# Stress and curvature of an axisymmetric wafer with non-uniform misfit

## Premises and notation

- **Substrate:** a circular plate of radius $R$ and thickness $h_s\ll R$. It is homogeneous, isotropic and linearly elastic, with Young's modulus $E_s$ and Poisson's ratio $0<\nu_s<1/2$.
- **Film:** an isotropic, linearly elastic layer of uniform thickness $h_f$ and constants $E_f,\nu_f$, bonded to the whole upper face. The biaxial moduli are $Y_s=E_s/(1-\nu_s)$ and $Y_f=E_f/(1-\nu_f)$.
- **Coordinates:** $r$ is the radius, and a prime means $d/dr$. The index $t$ marks the tangential direction. The axis $z$ starts at the substrate's mid-plane and points toward the film. Tension is positive.
- **Misfit:** $\varepsilon_m(r)$ is the strain that a film element would take if cut free. It is smooth, equal in all in-plane directions, uniform through the film thickness and positive for expansion. Without misfit the system is flat and free of stress.
- **Loads:** none. There is no weight, support force or rim constraint.
- **Plate theory:** linear Kirchhoff kinematics with plane stress. The deflection is small compared with $h_s$, and $\varepsilon_m$ varies over lengths large compared with $h_s$. The rim conditions are imposed on the resultant force and moment, and the stresses refer to distances from the rim large compared with $h_s$. A stress quoted at the rim is the limit of this interior solution as $r\to R$.
- **Thin film:** $h_f\ll h_s$ and $\eta=Y_fh_f/(Y_sh_s)\ll1$. Results are of leading order in these ratios.

The mid-plane moves by $u(r)$ radially and by $w(r)$ along $z$. With the slope $\varphi=w'$, the curvatures are

$$\kappa_r=\varphi',\qquad \kappa_t=\frac{\varphi}{r},\qquad K=\kappa_r+\kappa_t=\frac{(r\varphi)'}{r}.$$

Positive curvature makes the film side concave. For any function $g(r)$, define the mean inside radius $r$ and the mean over the wafer:

$$\bar g(r)=\frac{2}{r^2}\int_0^r g(s)\,s\,ds,\qquad \langle g\rangle=\bar g(R).$$

The symbols $\sigma_r,\sigma_t$ denote the stresses in the film.

## Problem 1. Forces and moments

*Express the membrane forces and bending moments of film plus substrate, per unit length, through $u$, $\varphi$ and $\varepsilon_m$.*

**Solution.** Normals stay straight and normal, so the substrate strains are

$$\varepsilon_r=u'-z\kappa_r,\qquad \varepsilon_t=\frac ur-z\kappa_t .$$

The radial stress in the substrate is $E_s(\varepsilon_r+\nu_s\varepsilon_t)/(1-\nu_s^2)$. The tangential stress follows by exchanging the indexes.

The bonded film shares the strains of the upper face, $z=h_s/2$. Call them $e_r,e_t$. Its elastic strains are $e_r-\varepsilon_m$ and $e_t-\varepsilon_m$, and Hooke's law gives

$$\sigma_r+\sigma_t=2\sigma_0+Y_f(e_r+e_t),\qquad \sigma_r-\sigma_t=\frac{E_f}{1+\nu_f}(e_r-e_t),\tag{1}$$

where $\sigma_0(r)=-Y_f\varepsilon_m(r)$ is the stress on a rigid substrate.

The terms in $e_r,e_t$ are of order $\eta$ relative to the largest $|\sigma_0|$, as Problem 6 confirms. Drop them. The film then carries the same force per unit length in both directions,

$$f(r)=h_f\sigma_0(r),$$

and this force acts at the height $h_s/2$.

Integrate the stresses over $z$ for the forces $N$, and the stresses times $z$ for the moments $M$. Terms odd in $z$ vanish in the substrate:

$$N_r=C\Big(u'+\nu_s\frac ur\Big)+f,\qquad N_t=C\Big(\frac ur+\nu_su'\Big)+f,\tag{2}$$

$$M_r=-D(\kappa_r+\nu_s\kappa_t)+\frac{h_sf}{2},\qquad M_t=-D(\kappa_t+\nu_s\kappa_r)+\frac{h_sf}{2}.\tag{3}$$

The stretching and bending stiffnesses are

$$C=\frac{E_sh_s}{1-\nu_s^2},\qquad D=\frac{E_sh_s^3}{12(1-\nu_s^2)}.$$

## Problem 2. Equilibrium and rim conditions

*Use virtual work to find the differential equations and boundary conditions for $u$ and $\varphi$.*

**Solution.** Without external loads, the internal virtual work vanishes for all variations $\delta u,\delta\varphi$ that are zero at the centre:

$$2\pi\int_0^R\Big(N_r\,\delta u'+N_t\frac{\delta u}{r}-M_r\,\delta\varphi'-M_t\frac{\delta\varphi}{r}\Big)r\,dr=0 .$$

Integrate the first and third terms by parts. The variations are arbitrary in the interior and at the rim, so

$$(rN_r)'=N_t,\qquad (rM_r)'=M_t,\qquad N_r(R)=M_r(R)=0 .$$

Insert (3). The terms in $\nu_s$ cancel:

$$(rM_r)'-M_t=r\Big[-D\Big(\varphi''+\frac{\varphi'}{r}-\frac{\varphi}{r^2}\Big)+\frac{h_sf'}{2}\Big]=r\Big[-DK'+\frac{h_sf'}{2}\Big].$$

Define a stiffness with the dimension of force,

$$S=\frac{2D}{h_s}=\frac{E_sh_s^2}{6(1-\nu_s^2)}=\frac{Y_sh_s^2}{6(1+\nu_s)}.$$

The bending problem becomes

$$SK'=f',\qquad S(\kappa_r+\nu_s\kappa_t)=f\ \text{ at } r=R.\tag{4}$$

The same steps with (2) give the stretching problem,

$$C\Big(u'+\frac ur\Big)'=-f',\qquad C\Big(u'+\nu_s\frac ur\Big)=-f\ \text{ at } r=R.\tag{5}$$

Regularity at the centre requires $u(0)=\varphi(0)=0$.

## Problem 3. Shape for a given misfit

*Solve (4) and (5) for arbitrary $f(r)$. Give both curvatures and their sum.*

**Solution.** One integration of (4) gives $K=f/S+2\kappa_0$, with a constant $\kappa_0$. Multiply by $r$, use $rK=(r\varphi)'$ and integrate again:

$$\varphi=\frac{r\bar f}{2S}+\kappa_0r+\frac{A}{r}.$$

Regularity sets $A=0$. The definition of the inner mean gives $(r^2\bar f)'=2rf$, that is, $r\bar f'=2(f-\bar f)$. Hence

$$\kappa_r=\frac{2f-\bar f}{2S}+\kappa_0,\qquad \kappa_t=\frac{\bar f}{2S}+\kappa_0 .$$

At the rim $\bar f=\langle f\rangle$, and the boundary condition reads

$$f(R)-\frac{1-\nu_s}{2}\langle f\rangle+(1+\nu_s)S\kappa_0=f(R).$$

The local value $f(R)$ cancels, and the wafer average fixes the constant:

$$\kappa_0=\frac{\beta\langle f\rangle}{2S},\qquad \beta=\frac{1-\nu_s}{1+\nu_s}.$$

The curvatures are therefore

$$\kappa_r=\frac{2f-\bar f+\beta\langle f\rangle}{2S},\qquad \kappa_t=\frac{\bar f+\beta\langle f\rangle}{2S},\tag{6}$$

$$K=\frac{f+\beta\langle f\rangle}{S},\qquad \kappa_r-\kappa_t=\frac{f-\bar f}{S}.\tag{7}$$

The sum $K$ has a local part $f/S$ and a uniform part. The uniform part comes from the free rim and depends on the misfit over the whole wafer.

Both integration constants were determined, so the solution is unique. By (4) and (5), $-Cu$ and $S\varphi$ obey the same equation and the same boundary conditions. They are therefore equal, and $S/C=h_s/6$ gives

$$u=-\frac{h_s}{6}\varphi .\tag{8}$$

## Problem 4. Stress from curvature

*Invert (7) to obtain $\sigma_r+\sigma_t$ from the shape. Show that the mean stress follows from the slope at the rim.*

**Solution.** Average the first equation of (7) over the wafer. Since $1+\beta=2/(1+\nu_s)$,

$$\langle f\rangle=\frac{1+\nu_s}{2}\,S\langle K\rangle .\tag{9}$$

Put this back into (7) and solve for $f$:

$$f=S\Big[K-\frac{1-\nu_s}{2}\langle K\rangle\Big].\tag{10}$$

At leading order $\sigma_r+\sigma_t=2f/h_f$. Insert $S$:

$$\sigma_r+\sigma_t=\frac{Y_sh_s^2}{6h_f}\Big[\frac{2}{1+\nu_s}\,K-\beta\langle K\rangle\Big].$$

Use $2/(1+\nu_s)=1+\beta$ once more. The result is the **non-local stress–curvature relation**

$$\boxed{\;\sigma_r+\sigma_t=\frac{E_sh_s^2}{6h_f(1-\nu_s)}\Big\{K+\frac{1-\nu_s}{1+\nu_s}\big(K-\langle K\rangle\big)\Big\}\;}\tag{11}$$

It holds for an axisymmetric, equibiaxial misfit in a thin film of uniform thickness, on a free isotropic plate in the linear range. The elastic constants of the film do not appear. They enter when the stress is converted to misfit through $\varepsilon_m=-\sigma_0/Y_f$.

For the average, integrate $rK=(r\varphi)'$ from the centre to the rim and use (9):

$$\langle K\rangle=\frac{2\varphi(R)}{R},\qquad \langle\sigma_0\rangle=\frac{Y_sh_s^2}{6h_f}\,\frac{\varphi(R)}{R}.\tag{12}$$

Thus the stress sum at a point requires the local $K$ and one further number, the rim slope.

## Problem 5. Comparison with the local Stoney formula

*(a) Recover Stoney's formula for uniform misfit. (b) Find the error made by applying it point by point. (c) Find the shape outside a misfit confined to $r<a<R$. (d) Show that the curvatures at the centre do not determine the stress there.*

**Solution.** (a) For constant $f$, the means are $\bar f=\langle f\rangle=f$. Equation (6) gives equal, constant curvatures $\kappa=f/[(1+\nu_s)S]$. Hence

$$\sigma_0=\frac{Y_sh_s^2}{6h_f}\,\kappa ,$$

which is Stoney's formula. It is also (11) with $K=\langle K\rangle=2\kappa$.

(b) Define the pointwise estimate with the local mean curvature $K/2$ in place of $\kappa$, and insert (7):

$$\sigma_{\rm St}=\frac{Y_sh_s^2}{12h_f}K=\frac{1+\nu_s}{2}\sigma_0+\frac{1-\nu_s}{2}\langle\sigma_0\rangle .$$

Averaging gives $\langle\sigma_{\rm St}\rangle=\langle\sigma_0\rangle$. Subtracting the average gives

$$\sigma_{\rm St}-\langle\sigma_0\rangle=\frac{1+\nu_s}{2}\big(\sigma_0-\langle\sigma_0\rangle\big).\tag{13}$$

The pointwise estimate keeps the wafer average and shrinks every departure from it by the factor $(1+\nu_s)/2$. This factor lies between $1/2$ and $3/4$ and is independent of the profile.

(c) For $r>a$ the force is $f=0$, and the integral in $\bar f$ has reached its full value, so $\bar f=\langle f\rangle R^2/r^2$. From (6),

$$\kappa_r=\frac{\langle f\rangle}{2S}\Big(\beta-\frac{R^2}{r^2}\Big),\qquad \kappa_t=\frac{\langle f\rangle}{2S}\Big(\beta+\frac{R^2}{r^2}\Big).$$

Let $\langle f\rangle\ne0$. Since $\beta<1\le R^2/r^2$, the two curvatures have opposite signs, and the outer ring is saddle-shaped. Its curvature sum is the constant $\beta\langle f\rangle/S$. The pointwise estimate assigns the stress $(1-\nu_s)\langle\sigma_0\rangle/2$ to this ring, whereas (11) returns zero.

(d) At the centre $\bar f=f(0)$, so both curvatures equal $[f(0)+\beta\langle f\rangle]/(2S)$. A uniform film with the force

$$f_u=\frac{f(0)+\beta\langle f\rangle}{1+\beta}$$

produces the same two curvatures there. Unless $f(0)=\langle f\rangle$, the forces $f_u$ and $f(0)$ differ. The same local curvatures then belong to different local stresses.

## Problem 6. Dropped terms and interface shear

*Evaluate the terms dropped from (1). Obtain the stress difference and the shear stress on the interface from the shape.*

**Solution.** With (8), the substrate strains become

$$\varepsilon_r=-\Big(z+\frac{h_s}{6}\Big)\kappa_r,\qquad \varepsilon_t=-\Big(z+\frac{h_s}{6}\Big)\kappa_t .$$

Both vanish on the plane $z=-h_s/6$, for any misfit profile. On the upper face,

$$e_r=-\tfrac{2}{3}h_s\kappa_r,\qquad e_t=-\tfrac{2}{3}h_s\kappa_t .$$

Insert these and (7) into the term dropped from the stress sum:

$$Y_f(e_r+e_t)=-\tfrac{2}{3}Y_fh_sK=-4\eta\big[(1+\nu_s)\sigma_0+(1-\nu_s)\langle\sigma_0\rangle\big].\tag{14}$$

Its magnitude is at most $8\eta\max|\sigma_0|$. That is the fraction $4\eta$ of the largest value of the retained term $2|\sigma_0|$.

The stress difference has no term of order zero. Its leading term follows from (1) and (7):

$$\sigma_r-\sigma_t=-\frac{2E_fh_s}{3(1+\nu_f)}(\kappa_r-\kappa_t)=-4\eta\,(1+\nu_s)\frac{1-\nu_f}{1+\nu_f}\big(\sigma_0-\bar\sigma_0\big).\tag{15}$$

Both dropped terms are of first order in $\eta$, as Problem 1 required. The film stress is equibiaxial at leading order, even where the two curvatures differ.

Let $\tau$ be the stress component $\sigma_{rz}$ on the interface. Integrate the radial equilibrium equation through the film, whose upper surface is free of traction:

$$\tau=h_f\Big(\sigma_r'+\frac{\sigma_r-\sigma_t}{r}\Big).$$

At leading order, and at distances from the rim large compared with $h_s$, this gives with (4)

$$\tau=f'=SK'=\frac{E_sh_s^2}{6(1-\nu_s^2)}\,\frac{dK}{dr}.\tag{16}$$

The uniform part of $K$ drops out of the derivative, so the relation between shear and curvature gradient is local.

## Problem 7. Elastic constants of a polycrystalline silicon wafer

*The compiled stiffnesses of cubic silicon are $C_{11}$ = 165.64 GPa, $C_{12}$ = 63.94 GPa and $C_{44}$ = 79.51 GPa (Oses 2018; temperature not stated). Model the wafer as a dense aggregate of randomly oriented grains that acts as a homogeneous isotropic solid. Assume that its shear modulus is the mean of the Voigt and Reuss bounds. Find $E_s$, $\nu_s$ and $Y_s$.*

**Solution.** As a linear map on symmetric strain tensors, the cubic stiffness has three eigenvalues:

- $C_{11}+2C_{12}$, for the pure dilatation;
- $C_{11}-C_{12}$, for the two traceless diagonal strains;
- $2C_{44}$, for the three off-diagonal shears.

An isotropic solid with bulk modulus $B$ and shear modulus $G$ has the eigenvalue $3B$ for the dilatation and $2G$ for all five traceless strains.

Rotations leave the dilatation unchanged, so $B=(C_{11}+2C_{12})/3$. They also preserve the trace over the five traceless strains. Averaging the stiffness over orientations (uniform strain, Voigt) or the compliance (uniform stress, Reuss) therefore gives

$$G_V=\frac{C_{11}-C_{12}+3C_{44}}{5},\qquad \frac{5}{G_R}=\frac{4}{C_{11}-C_{12}}+\frac{3}{C_{44}}.$$

With $G=(G_V+G_R)/2$, the isotropic relations are

$$E_s=\frac{9BG}{3B+G},\qquad \nu_s=\frac{3B-2G}{2(3B+G)}.$$

| Quantity | Value for the model aggregate |
|---|---|
| $B$ | 97.8 GPa |
| $G_V$ | 68.0 GPa |
| $G_R$ | 64.9 GPa |
| $E_s$ | 163 GPa |
| $\nu_s$ | 0.223 |
| $Y_s$ | 209 GPa |
| $\beta$ | 0.635 |

## Problem 8. Wafer with radially varying implantation strain

*A wafer of this aggregate has $R$ = 100 mm and $h_s$ = 725 µm. Implantation strains a surface layer, which acts as the film. Assume a layer depth $h_f$ = 200 nm, a strain uniform over that depth, and the same elastic constants as in the substrate. The shape readings made up for this exercise are*

$$w=-\big(b_2\rho^2+b_4\rho^4\big),\qquad \rho=r/R,$$

*with $b_2$ = 10 µm and $b_4$ = 1 µm. Find (a) the curvatures, (b) the layer stress and implantation strain, (c) the error of the pointwise Stoney estimate, and (d) the stress difference and interface shear. (e) Evaluate the small parameters and the effect of the choice of $G$.*

**Solution.** (a) Differentiate the shape:

$$\kappa_r=-\frac{2(b_2+6b_4\rho^2)}{R^2},\qquad \kappa_t=-\frac{2(b_2+2b_4\rho^2)}{R^2}.$$

Since $\langle\rho^2\rangle=1/2$,

$$K=-\frac{4(b_2+4b_4\rho^2)}{R^2},\qquad \langle K\rangle=-\frac{4(b_2+2b_4)}{R^2}.$$

Both curvatures are negative, so the implanted side is convex. The average is $\langle K\rangle$ = −0.00480 m⁻¹, and it equals $2\varphi(R)/R$ as (12) requires.

(b) The stiffness is $S$ = 1.50 × 10⁴ N. Equation (11) gives a parabolic stress profile:

$$\sigma_r+\sigma_t=2\sigma_0=-\frac{4S}{h_fR^2}\Big[(1+\nu_s)b_2-2(1-\nu_s)b_4+8b_4\rho^2\Big].$$

With $Y_f=Y_s$, the implantation strain is $\varepsilon_m=-\sigma_0/Y_s$. The values for the model wafer are:

| $\rho$ | $K$ (m⁻¹) | $\sigma_r+\sigma_t$ (MPa) | $2\sigma_{\rm St}$ (MPa) | $\varepsilon_m$ (%) |
|---|---|---|---|---|
| 0 | −0.00400 | −320 | −367 | 0.0765 |
| $1/2$ | −0.00440 | −380 | −403 | 0.0908 |
| $1/\sqrt2$ | −0.00480 | −440 | −440 | 0.105 |
| 1 | −0.00560 | −560 | −513 | 0.134 |

The layer tends to expand and is held in compression. Its strain grows by a factor of 1.75 from centre to rim. The rim slope gives, through (12), the mean stress $\langle\sigma_0\rangle$ = −220 MPa.

(c) The two stress columns agree at $\rho=1/\sqrt2$, where $K=\langle K\rangle$. The pointwise estimate overstates the compression at the centre by 15 % and understates it at the rim by 8.3 %. It gives a centre-to-rim change of 73.3 MPa in $\sigma_0$, against 120 MPa from (11). The ratio is $(1+\nu_s)/2$ = 0.612, in agreement with (13).

The pointwise estimate $2\sigma_{\rm St}$ follows a flatter parabola than the stress sum from (11) when both are plotted against $\rho$ for the model wafer, with $b_2$ = 10 µm, $b_4$ = 1 µm and $h_f$ = 200 nm. The curves cross at $\rho=1/\sqrt2$ on their common wafer average, $2\langle\sigma_0\rangle$ = −440 MPa. The estimate gives too much compression inside this radius and too little outside it.

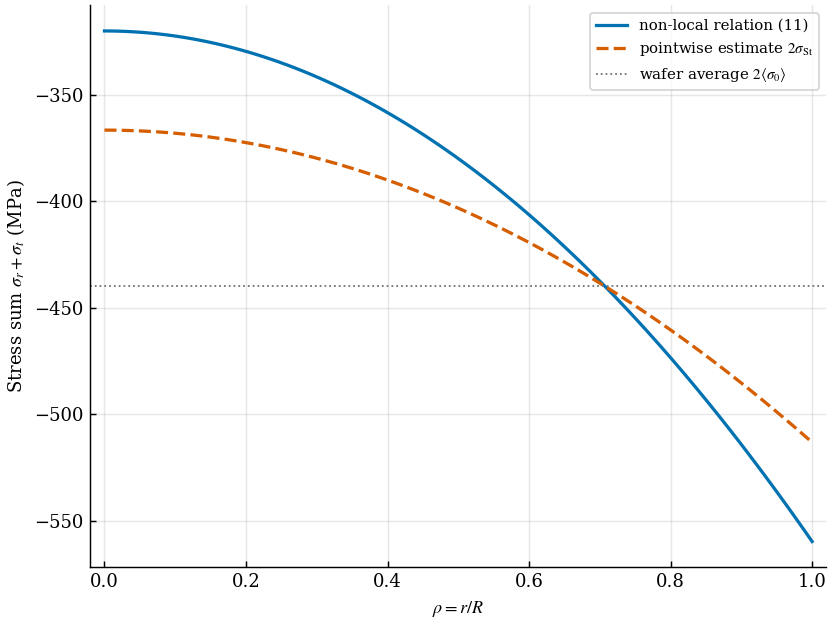

(d) At distances from the rim large compared with $h_s$, equations (15) and (16) give

$$\sigma_r-\sigma_t=\frac{2E_sh_s}{3(1+\nu_s)}\,\frac{8b_4\rho^2}{R^2},\qquad \tau=-\frac{4S}{R^2}\,\frac{8b_4\rho}{R} .$$

Both vanish at the centre and grow in magnitude outward. At $\rho=1/2$ they are $\sigma_r-\sigma_t$ = 0.0128 MPa and $\tau$ = −240 Pa. Each is less than a thousandth of $|\sigma_0|$ there.

(e) The largest deflection is $(b_2+b_4)/h_s$ = 0.015 in units of the substrate thickness, and $h_s/R$ = 0.00725. Equal elastic constants make $\eta=h_f/h_s$ = 2.76 × 10⁻⁴. By (14), the term dropped from the stress sum is at most 0.11 % of the largest retained value.

With equal constants, the stiffness of the layer can also be kept in full. The wafer is then one homogeneous plate of thickness $H=h_s+h_f$. The centre of the layer lies $(H-h_f)/2=h_s/2$ above the mid-plane of that plate. The misfit term in (3) is therefore unchanged, while $D$ is multiplied by $(H/h_s)^3$. The same readings then give an implantation strain larger by $(1+h_f/h_s)^3-1$ = 0.083 % at every radius.

Finally, repeat (b) with each bound on the shear modulus. The stress sum at the rim is −552 MPa with $G_R$ and −567 MPa with $G_V$, against −560 MPa with their mean. Either shift is smaller than the 47 MPa that the non-local term of (11) contributes at the rim.